# Does the variational lower bound on phonon conductivity survive a modulated temperature gradient?

**Question.** I want the lattice conductivity of a diamond heat spreader at 300 K from the linearised phonon Boltzmann equation, with strong normal scattering. For a symmetric positive collision matrix $W$ and the drive $X=\hbar\omega v_x n(n+1)$, every trial function $F$ gives

$$k_{xx}\ \ge\ \frac{2(X,F)-(F,WF)}{V k_B T^2},$$

with equality when $WF=X$. My temperature gradient is not steady, though: it oscillates at 0.2 to 3 GHz. Can I still use this as a lower bound on the in-phase conductivity? If not, which assumption breaks, and how much does it matter?

---

**Answer.** The assumption that breaks is the symmetry of the matrix. An oscillating gradient adds an antisymmetric part, which the quadratic form cannot see. The in-phase conductivity then falls below the static one, by an amount that starts at second order in the frequency. In the diamond model below, this first correction is 2.62 % at 1 GHz.

## Where symmetry enters

Let $\lambda$ label phonon modes in a crystal of volume $V$, on a finite wavevector mesh. Let $n$ be the Bose–Einstein occupation at temperature $T$, and let $(A,B)=\sum_\lambda A_\lambda B_\lambda$ for real functions. Write $D$ for the diagonal matrix with entries $n(n+1)$.

The drive $X$ is odd under reversal of the wavevector. I take $W$ not to mix odd and even functions, and to be symmetric and positive definite on the odd ones. All functions below are odd.

For a steady gradient $g=\partial T/\partial x$, write the odd deviation of the occupation as

$$\delta n=-\frac{g}{k_BT^2}\,DF .$$

With the collision term $-W D^{-1}\delta n$, the Boltzmann equation becomes $WF_0=X$. The heat flux then gives

$$k(0)=\frac{(X,F_0)}{Vk_BT^2}.$$

Now complete the square:

$$2(X,F)-(F,WF)=(X,F_0)-(F-F_0,\,W(F-F_0)).$$

Expanding the last term produces $(F_0,WF)+(F,WF_0)$. Symmetry turns this sum into $2(X,F)$, which is what the identity needs. Positivity then makes the left side at most $(X,F_0)$, and the bound follows.

## What an oscillating gradient does

Let the gradient be uniform in space and equal to $g\cos\Omega t$, with $\Omega=2\pi f$. Assume that the heat source keeps the even part of the distribution at the Bose–Einstein form for the local temperature. To first order in $g$, the odd part obeys

$$D\,\frac{dF}{dt}+WF=X\cos\Omega t .$$

Insert $F=a\cos\Omega t+b\sin\Omega t$ and separate the two phases:

$$\begin{pmatrix}W&\Omega D\\-\Omega D&W\end{pmatrix}\begin{pmatrix}a\\b\end{pmatrix}=\begin{pmatrix}X\\0\end{pmatrix}.$$

The off-diagonal blocks are antisymmetric. In the quadratic form of this matrix they cancel, leaving $(a,Wa)+(b,Wb)$. Maximising

$$2(X,a)-(a,Wa)-(b,Wb)$$

therefore gives $b=0$ and $a=F_0$: the static answer, whatever the frequency.

The true response is different. The second row gives $b=\Omega W^{-1}Da$, and the first row becomes

$$Ha=X,\qquad H=W+\Omega^2DW^{-1}D .$$

The in-phase conductivity is thus

$$k'(\Omega)=\frac{(X,H^{-1}X)}{Vk_BT^2}.$$

For $\Omega\neq0$ the added term in $H$ is positive definite, so $k'(\Omega)<k(0)$. The static functional evaluated at $F_0$ returns $k(0)$, which lies above $k'(\Omega)$. Hence the statement "every trial function gives a lower bound" is false for $k'$.

## The first correction

Expand the inverse in powers of $\Omega^2$:

$$H^{-1}=W^{-1}-\Omega^2W^{-1}DW^{-1}DW^{-1}+O(\Omega^4).$$

Taking the matrix element with $X$ and using $F_0=W^{-1}X$ gives

$$\boxed{\frac{k'(\Omega)}{k(0)}=1-\Omega^2\vartheta^2+O(\Omega^4),\qquad \vartheta^2=\frac{(DF_0,\,W^{-1}DF_0)}{(X,F_0)}}$$

There is no term linear in $\Omega$, and the correction is negative.

The same algebra also repairs the bound. Since $H$ is symmetric and positive definite, completing the square with $H$ in place of $W$ gives, for every $F$,

$$k'(\Omega)\ge\frac{2(X,F)-(F,WF)-\Omega^2(DF,W^{-1}DF)}{Vk_BT^2}.$$

Use $F=cF_0$ and maximise over the number $c$. The numerator is $(X,F_0)\,[2c-c^2(1+\Omega^2\vartheta^2)]$, so

$$\frac{1}{1+\Omega^2\vartheta^2}\le\frac{k'(\Omega)}{k(0)}\le1 .$$

The relative loss $1-k'(\Omega)/k(0)$ is therefore at most $\Omega^2\vartheta^2/(1+\Omega^2\vartheta^2)$ at every frequency, within the premises above.

## A diamond model with strong normal scattering

To get a size for $\vartheta$, take an isotropic Debye model: three branches with one sound speed $v$, and $x=\hbar\omega/k_BT$. The cutoff is $x_D=\theta_D/T$, with the compiled Debye temperature of diamond, $\theta_D=$ 2250 K (Råsander 2015). At 300 K this gives $x_D=$ 7.50.

The scattering rates are assumed:

- a normal rate $\nu_N=$ 5 × 10¹¹ s⁻¹, the same for all modes;
- a resistive rate $\nu_R=\gamma x^2$ with $\gamma=$ 2 × 10⁹ s⁻¹.

At the cutoff, where it is largest, the resistive rate is 1.12 × 10¹¹ s⁻¹. Normal scattering is thus the faster process for every mode. The sizes found below belong to this model.

Let $\theta$ be the angle between the wavevector and the $x$ axis, and write $F=k_BT\,v\cos\theta\;x\,\varphi(x)$, so that $\varphi$ is a time. Define the heat-capacity average

$$\langle h\rangle=\frac{\int_0^{x_D}c(x)\,h(x)\,dx}{\int_0^{x_D}c(x)\,dx},\qquad c(x)=\frac{x^4e^x}{(e^x-1)^2}.$$

Normal processes conserve crystal momentum. With linear dispersion, a function proportional to $q_x$ has constant $\varphi$, so the normal part must vanish for constant $\varphi$. A symmetric choice that does this turns $WF=X$ into

$$(\nu_N+\nu_R)\varphi-\nu_N\langle\varphi\rangle=1 .$$

The operator on the left is positive, because its quadratic form is $\nu_N(\langle\varphi^2\rangle-\langle\varphi\rangle^2)+\langle\nu_R\varphi^2\rangle$.

**Static solution.** Put $\tau=1/(\nu_N+\nu_R)$ and $G=1/\langle\nu_R\tau\rangle$. Averaging the equation for $\varphi$ and using $1-\nu_N\langle\tau\rangle=\langle\nu_R\tau\rangle$ gives

$$\varphi_0=G\tau,\qquad \tau_k=\langle\varphi_0\rangle=G\langle\tau\rangle .$$

The static conductivity is $k(0)=C_Vv^2\tau_k/3$, where $C_V$ is the heat capacity per volume. The ratio $k'/k(0)$ needs neither $C_V$ nor $v$.

**Correction time.** Applying $W^{-1}D$ to $F_0$ means solving the same equation with $\varphi_0$ on the right:

$$\varphi_1=\tau\left(G\tau+\nu_N\langle\varphi_1\rangle\right),\qquad\langle\varphi_1\rangle=G^2\langle\tau^2\rangle .$$

Then $\vartheta^2=\langle\varphi_0\varphi_1\rangle/\langle\varphi_0\rangle$, or

$$\vartheta^2=\frac{G\langle\tau^3\rangle+\nu_NG^2\langle\tau^2\rangle^2}{\langle\tau\rangle}.$$

When $\nu_N\to\infty$ at fixed $\nu_R$, the first term vanishes and $\vartheta\to1/\langle\nu_R\rangle$. In this limit resistive scattering alone sets the memory of the heat flux, because normal processes conserve the crystal momentum that the flux carries.

**Full frequency dependence.** With a drive $e^{i\Omega t}$, the rate $\nu_R$ becomes $\nu_R+i\Omega$ in the static solution. Hence

$$\frac{k'(\Omega)}{k(0)}=\frac{1}{\tau_k}\,\mathrm{Re}\,\frac{z}{1-\nu_Nz},\qquad z=\left\langle\frac{1}{\nu_N+\nu_R+i\Omega}\right\rangle .$$

## How large it is

The model gives $\tau_k=$ 25.7 ps and $\vartheta=$ 25.7 ps. The reductions of the in-phase conductivity are:

| Frequency (GHz) | First correction $\Omega^2\vartheta^2$ (%) | Full reduction $1-k'/k(0)$ (%) |
|---:|---:|---:|
| 0.2 | 0.105 | 0.105 |
| 1 | 2.62 | 2.55 |
| 3 | 23.6 | 19.1 |

Dropping the return term $\nu_N\langle\varphi\rangle$ would treat each normal collision as if it destroyed heat flux. The coefficient of $\Omega^2$ would then be $\langle\tau^3\rangle/\langle\tau\rangle$, smaller than $\vartheta^2$ by a factor of 191.

## Can you keep your static lower bound?

That depends on how much room your trial function leaves below $k(0)$. Take the drifting distribution, $\varphi$ constant. Normal scattering drops out of its quadratic form, and optimising the amplitude gives the static bound

$$\frac{k(0)}{C_Vv^2/3}\ge\frac{1}{\langle\nu_R\rangle}.$$

This is a fraction $s=1/(\langle\nu_R\rangle\tau_k)=$ 0.965 of $k(0)$ in the model. By the two-sided estimate above, it remains a lower bound on $k'$ as long as $1/(1+\Omega^2\vartheta^2)\ge s$, that is, for

$$f\le\frac{1}{2\pi\vartheta}\sqrt{\frac1s-1}.$$

The right side is 1.18 GHz here. So the drift bound is safe at 1 GHz. At 3 GHz it fails: $k'/k(0)$ is 0.809, below the fraction $s$ that the static bound claims to guarantee.

The full in-phase conductivity crosses the level of the static drift bound near 1.18 GHz and stays below it at higher frequencies. Plotted against the modulation frequency are $k'/k(0)$ and its expansion to order $\Omega^2$, for the diamond model at 300 K with $\nu_N=$ 5 × 10¹¹ s⁻¹ and $\gamma=$ 2 × 10⁹ s⁻¹. The expansion follows the full result at low frequency and overstates the loss towards the right of the plot.

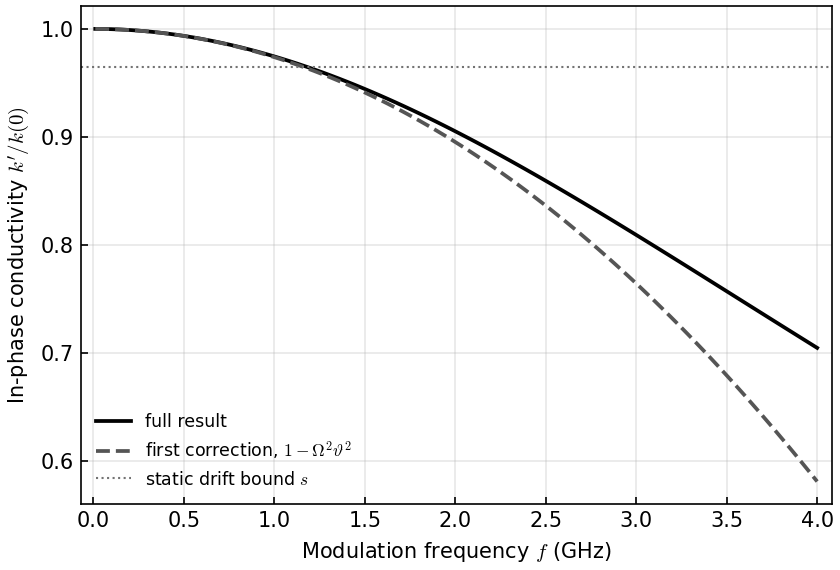

For your modulated gradient, use the repaired functional with its $\Omega^2$ term, or multiply a static lower bound by $1/(1+\Omega^2\vartheta^2)$. The second route is valid because $k'(\Omega)\ge k(0)/(1+\Omega^2\vartheta^2)$, and $k(0)$ is at least the static bound.